V-grooves and dovetails on one (001) InP wafer

The problem

An InP wafer with the zincblende structure has a (001) surface. It carries a mask with two arrays of long, straight windows. The windows of array I run along [1 −1 0], and those of array II run along the perpendicular direction [1 1 0]. In both arrays the window width is w = 400 nm and the distance between window centres is p = 1000 nm. The wafer is placed in an HCl-based etchant that exposes the In-terminated {111} planes, called {111}A. The P-terminated {111} planes are called {111}B.

The axes are fixed by placing an In atom at the origin and a P atom at (a/4)(1, 1, 1), where a is the cubic lattice constant. The direction [0 0 1] points out of the wafer. A surface (h k l) is named after its outward normal, which points from the solid into the liquid.

The etching is described by a model with five premises.

1. The mask is rigid, stays attached and is not etched. The windows are so long that each cavity is described by its cross section perpendicular to the window.

2. A plane surface recedes along its normal at a rate R ≥ 0 that depends on its crystal orientation and not on position or time. Orientations related by a symmetry of the crystal have equal rates.

3. The (001) surface recedes at the assumed rate v = 5 nm/s. The rate of the {111}A planes is assumed to be zero.

4. All other orientations recede fast enough that they do not appear in the profile.

5. The cavity follows the Wulff–Jaccodine construction for a convex cavity. For each orientation, draw in the cross section the line that touches the window opening at time t = 0 without cutting through it. Move this line parallel to itself, away from the opening, by the distance Rt. The cavity at time t is the region below the mask that lies on the liquid side of all these lines. Each window is treated separately until neighbouring cavities touch.

The rates are parameters of a model etchant, and the depths and times obtained from them are results of that model.

(a) Find the {111}A planes and decide which of them can form the walls in each array.

(b) Find the profile in array I after t₁ = 40 s and after t₂ = 70 s. Find its final depth and the time needed to reach it.

(c) Find the profile in array II at the same two times.

(d) Find the etch times for which the grooves of array I are complete while the cavities of array II are still separate.

(e) Turn premise 4 into a lower bound on the rates of the other orientations.

(f) In a second model etchant the {111}B planes recede at the assumed rate v_B = 4 nm/s. Premise 4 holds for the remaining orientations, and the other premises are unchanged. Find both profiles at t₂.

Solution

Step 1. Which planes end in indium?

Each In atom has four P neighbours, displaced from it by

(a/4)(1, 1, 1), (a/4)(1, −1, −1), (a/4)(−1, 1, −1), (a/4)(−1, −1, 1).

Project these bonds on the unit vector (1, 1, 1)/√3, and call that direction "up" for the moment. The first bond gives √3 a/4, and each of the other three gives −a/(4√3). An In layer therefore has a P layer above it across a wide gap, bridged by one bond per atom. It has another P layer below it across a narrow gap, bridged by three bonds per atom. We take a {111} surface to be the cut through the wide gap, which breaks one bond per atom.

Stop and predict: the cut makes two surfaces, with outward normals [1 1 1] and [−1 −1 −1]. Which of them ends in indium?

The wide gap has In below it and P above it. The lower half of the crystal has the outward normal [1 1 1] and ends in In. The upper half has the outward normal [−1 −1 −1] and ends in P. The same argument applies to each of the four bonds, so the outward normals of the A planes are the four directions from In to P:

A planes: (1 1 1), (1 −1 −1), (−1 1 −1), (−1 −1 1).

The B planes have the opposite normals. The product hkl of the three indices is +1 for an A plane and −1 for a B plane.

Step 2. Which A planes belong to which window?

Stop and predict: a quarter turn about [0 0 1] carries the windows of array I into the direction of array II. Does it also carry A planes into A planes?

The quarter turn sends (h, k, l) to (−k, h, l). It changes the sign of hkl, so it turns every A plane into a B plane. It is not a symmetry of the crystal, and the two arrays have to be worked out separately.

A wall that runs the length of a window contains the window direction. Its normal is therefore perpendicular to that direction.

For array I, along [1 −1 0], the condition is h − k = 0. The A planes that satisfy it are (1 1 1) and (−1 −1 1).

For array II, along [1 1 0], the condition is h + k = 0. The A planes that satisfy it are (1 −1 −1) and (−1 1 −1).

In array I both normals have l = +1, so the walls face upward, toward the opening. In array II both have l = −1, so the walls face downward and overhang the cavity. This answers (a).

Step 3. Write the construction as an inequality

Let z be the depth below the original surface, counted positive along [0 0 −1]. Let x be the distance from the centre line of a window, measured along [1 1 0] in array I and along [1 −1 0] in array II. The reflection x → −x sends (h, k, l) to (−k, −h, l) in array I and to (k, h, l) in array II. Both reflections preserve the lattice and permute the four bonds, so both profiles are symmetric. It is enough to treat the half x ≥ 0, whose mask edge lies at x = w/2, z = 0.

A surface with unit outward normal n advances into the solid along m = −n. Write the x and z components of m as sin θ and cos θ, with 0 ≤ θ ≤ π. The floor has θ = 0, a vertical wall has θ = π/2, and an overhanging wall has θ > π/2.

At t = 0 the line of orientation θ passes through the mask edge, so its equation is x sin θ + z cos θ = (w/2) sin θ. Moving it along m by R(θ)t adds that distance to the right side. Premise 5 thus says that a point with z ≥ 0 belongs to the cavity if, for every θ,

x sin θ + z cos θ ≤ (w/2) sin θ + R(θ)t.   (1)

For the floor, θ = 0 and R = v, and (1) becomes z ≤ vt. As long as a floor exists, its depth is

d = vt.   (2)

At the two given times, vt has the values

d₁ = 5 nm/s × 40 s = 200 nm,
d₂ = 5 nm/s × 70 s = 350 nm.

Stop and predict: for the right-hand A wall, which component of m differs between the two arrays?

In array I the right-hand wall has n = (−1, −1, 1)/√3, so m = (1, 1, −1)/√3. Its scalar products with the x direction (1, 1, 0)/√2 and the z direction (0, 0, −1) are

sin θ = √(2/3), cos θ = +1/√3.

In array II the right-hand wall has n = (−1, 1, −1)/√3, so m = (1, −1, 1)/√3. Its scalar products with (1, −1, 0)/√2 and (0, 0, −1) are

sin θ = √(2/3), cos θ = −1/√3.

The lateral components agree and the depth components have opposite signs. Define the angle α by cos α = 1/√3, so that tan α = √2 and α = 54.7°. The A wall has θ = α in array I and θ = π − α in array II.

Step 4. Array I

Put θ = α and R = 0 into (1) and divide by sin α:

x ≤ w/2 − z/√2.   (3)

The time has dropped out. The wall stays on a fixed line through the mask edge, and it leans toward the centre with increasing depth. The floor width b_I is twice the largest x allowed at z = d:

b_I = w − √2 d.   (4)

At t₁ this gives

b_I = 400 nm − √2 × 200 nm = 117 nm.

The profile is a trapezoid that narrows downward. The angle between floor and wall, measured through the liquid, is π − α, or 125.3°.

Stop and predict: at t₂, formula (4) gives −95.0 nm. What does the negative sign mean, and how deep is the groove then?

The two walls meet where (3) allows no positive x, which is at the depth

D = w/√2 = 400 nm/√2 = 283 nm.   (5)

The floor reaches this depth at the closing time

t_c = w/(√2 v) = 283 nm/(5 nm/s) = 56.6 s.   (6)

After t_c the line z = vt lies below the meeting point of the walls. It no longer bounds the cavity, so (4) is restricted to t ≤ t_c. The whole boundary between solid and liquid now consists of two A planes, whose rate is zero, and the profile stops changing.

Since t₂ exceeds t_c, the profile at t₂ is a complete V-groove of depth 283 nm. Its apex angle is π − 2α, or 70.5°. By (5) and (6), the window width sets the final depth, while the rate v sets the time needed to reach it. This answers (b).

Step 5. Array II

Stop and predict: change the sign of cos θ in the last step. Does the floor still shrink to a point?

With θ = π − α and R = 0, inequality (1) becomes

x ≤ w/2 + z/√2.   (7)

This wall is also a fixed line through the mask edge, but it leans away from the centre with increasing depth. The floor width is

b_II = w + √2 d.   (8)

The walls diverge, so the floor does not close and keeps descending at the rate v. The profile is a dovetail, a trapezoid that is narrowest at the opening. The angle between floor and wall, measured through the liquid, is α = 54.7°. At the two times,

t₁: b_II = 400 nm + √2 × 200 nm = 683 nm,
t₂: b_II = 400 nm + √2 × 350 nm = 895 nm.

On each side the floor extends beyond the mask edge by d/√2, which is 141 nm at t₁ and 247 nm at t₂. At z = 0 the width is still w, so a wedge of InP remains between the mask and the overhanging wall. This answers (c).

Stop and predict: the cavity spreads sideways under the mask. How can it do so when its walls have zero rate?

Follow the corner between floor and wall. It lies at x = w/2 + vt/√2, z = vt, so its velocity has the components (v/√2, v). The component of this velocity along the wall's direction of advance m is

(v/√2) × √(2/3) − v × (1/√3) = 0.

The corner slides along the wall. The descending floor uncovers new wall area, while the part of the wall already uncovered stays where it is.

The removed area gives a check. Integrating the width w + √2 z from z = 0 to z = d gives the cross-sectional area

S = wd + d²/√2.

With d = vt its rate of change is v(w + √2 d) = v b_II. This is the floor width times the floor rate, so the motion of the floor accounts for all the material removed. At t₂ the area is S = 2.27 × 10⁵ nm², compared with wD/2 = 5.66 × 10⁴ nm² for the complete V-groove.

Step 6. When do neighbouring dovetails meet?

Stop and predict: how wide, in units of w, is the dovetail floor at the moment when the V-grooves close?

At t_c both floors have reached d = w/√2, and (8) gives b_II = 2w = 800 nm.

Between two dovetails stands a ridge of InP. Its width is p − w at the top and decreases downward to a neck at the level of the floor:

neck width = p − b_II = p − w − √2 d.

At t₂ the neck measures 1000 nm − 895 nm = 105 nm. It vanishes, and the cavities meet, at the depth and time

d_m = (p − w)/√2 = 424 nm,
t_m = d_m/v = 424 nm/(5 nm/s) = 84.9 s.

The V-grooves are nowhere wider than w, so they remain separate from one another. Complete V-grooves and separate dovetails therefore coexist for t_c ≤ t < t_m. Such an interval exists if w/√2 < (p − w)/√2, that is, if p > 2w. The given mask meets this condition, and the answer to (d) is

56.6 s ≤ t < 84.9 s.

The time t₂ lies inside this interval.

Step 7. How fast must the other orientations be?

Steps 4 to 6 used (1) for the floor and the A walls and relied on premise 4 for all other values of θ. That premise holds if the profiles already found satisfy (1) for every θ.

Stop and predict: the B planes of array II face upward and could cut across the sharp corners of the dovetail. Is a B rate equal to v high enough to keep them out?

Inequality (1) is linear in x and z, so a polygon satisfies it if all its vertices do. For the half profile, a vertex on the centre line satisfies it whenever the outer vertex at the same depth does, because sin θ ≥ 0. The mask edge satisfies it because R ≥ 0. The corner between floor and wall remains to be tested.

Insert the dovetail corner, x = w/2 + vt/√2 and z = vt, into (1). The terms in w cancel, and division by t leaves

R(θ) ≥ v (cos θ + sin θ/√2) for array II.   (9)

The right side is the component of the corner's velocity along m. A line that advances more slowly than this cuts the corner off. The bound equals v at θ = 0 and zero at θ = π − α, in agreement with the rates assumed for the floor and the A wall. Its largest value is the speed of the corner, √(3/2) v = 6.12 nm/s, reached at tan θ = 1/√2.

A vertical {110} wall has θ = π/2, and its rate must be at least v/√2 = 3.54 nm/s.

The right-hand B plane that faces upward is (−1 1 1). It has m = (1, −1, −1)/√3, which gives sin θ = √(2/3) and cos θ = 1/√3, so θ = α. Then (9) requires

R_B ≥ v (1/√3 + 1/√3) = 2v/√3 = 5.77 nm/s.   (10)

A B rate equal to v is therefore too low. The B planes have to recede faster than the floor by a factor of at least 2/√3 for the dovetail to keep its sharp corners.

In array I the corner lies at x = w/2 − vt/√2, z = vt for t ≤ t_c, and the same substitution gives

R(θ) ≥ v (cos θ − sin θ/√2) for array I.   (11)

This bound is positive for θ < α and sets no restriction for θ ≥ α. After t_c the groove is fixed and the right side of (1) cannot decrease, so no further condition arises. Inequalities (9) and (11), each applied to the planes of its own array, answer (e).

Step 8. The second etchant

The assumed rate v_B = 4 nm/s is below the bound (10).

Stop and predict: which array changes its profile, and where does the new facet appear?

In array I the right-hand B plane is (−1 −1 −1), which has θ = π − α. There (11) sets no restriction, so the profile at t₂ is the same V-groove of depth 283 nm.

In array II the B plane has θ = α. Put R = v_B into (1) and divide by sin α:

x ≤ w/2 + √(3/2) v_B t − z/√2.   (12)

The wall now follows the A line (7) near the mask and the B line (12) near the floor. Equating the right sides of (7) and (12) gives √2 z = √(3/2) v_B t, so the two facets meet at the depth

z_k = (√3/2) v_B t.

This kink lies above the floor if z_k < vt, that is, if v_B < 2v/√3, which reproduces the threshold in (10). The cavity is widest at the kink, where (7) gives the full width

W = w + √2 z_k = w + √(3/2) v_B t.

The floor width follows from (12) at z = vt:

b = w + (√6 v_B − √2 v) t.

At the threshold v_B = 2v/√3 the bracket equals √2 v, and the floor width joins the dovetail result (8). For the assumed rates at t₂,

z_k = (√3/2) × 4 nm/s × 70 s = 242 nm,
W = 400 nm + √(3/2) × 4 nm/s × 70 s = 743 nm,
b = 400 nm + (√6 × 4 nm/s − √2 × 5 nm/s) × 70 s = 591 nm.

The answer to (f) for array II is a six-sided cavity of depth 350 nm. It widens along A facets from 400 nm at the opening to 743 nm at the kink, and then narrows along B facets to 591 nm at the floor.

The three walls start at the same mask edge and then part, as the plot of half-width against depth shows for t₂ = 70 s, w = 400 nm, v = 5 nm/s and v_B = 4 nm/s. The V-groove of array I closes at D = 283 nm in both etchants, while the dovetail of array II widens down to its floor at the right edge of the plot, d₂ = 350 nm, and still stays short of the line x = p/2 where it would meet its neighbour. In the second etchant the wall of array II follows the dovetail as far as the kink at z_k = 242 nm and then turns inward along the B facet, parallel to the wall of the V-groove.

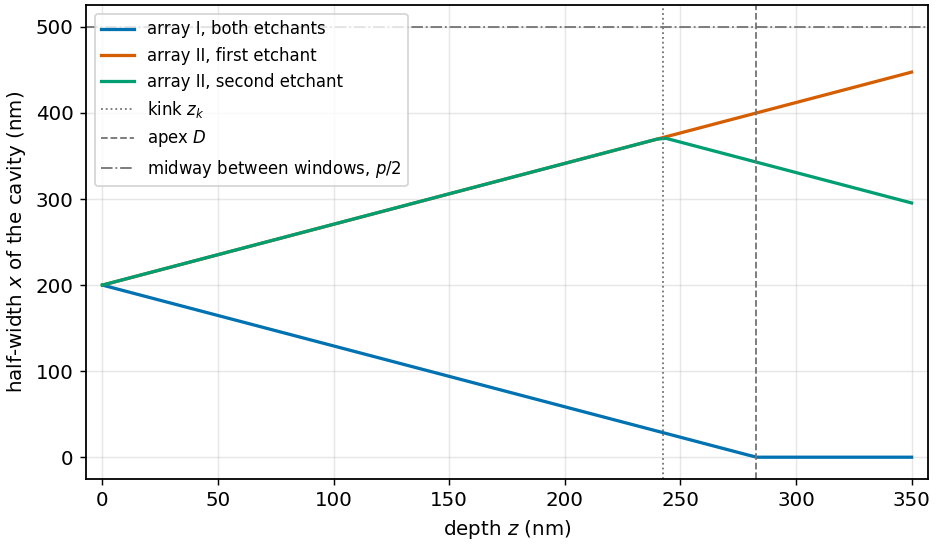

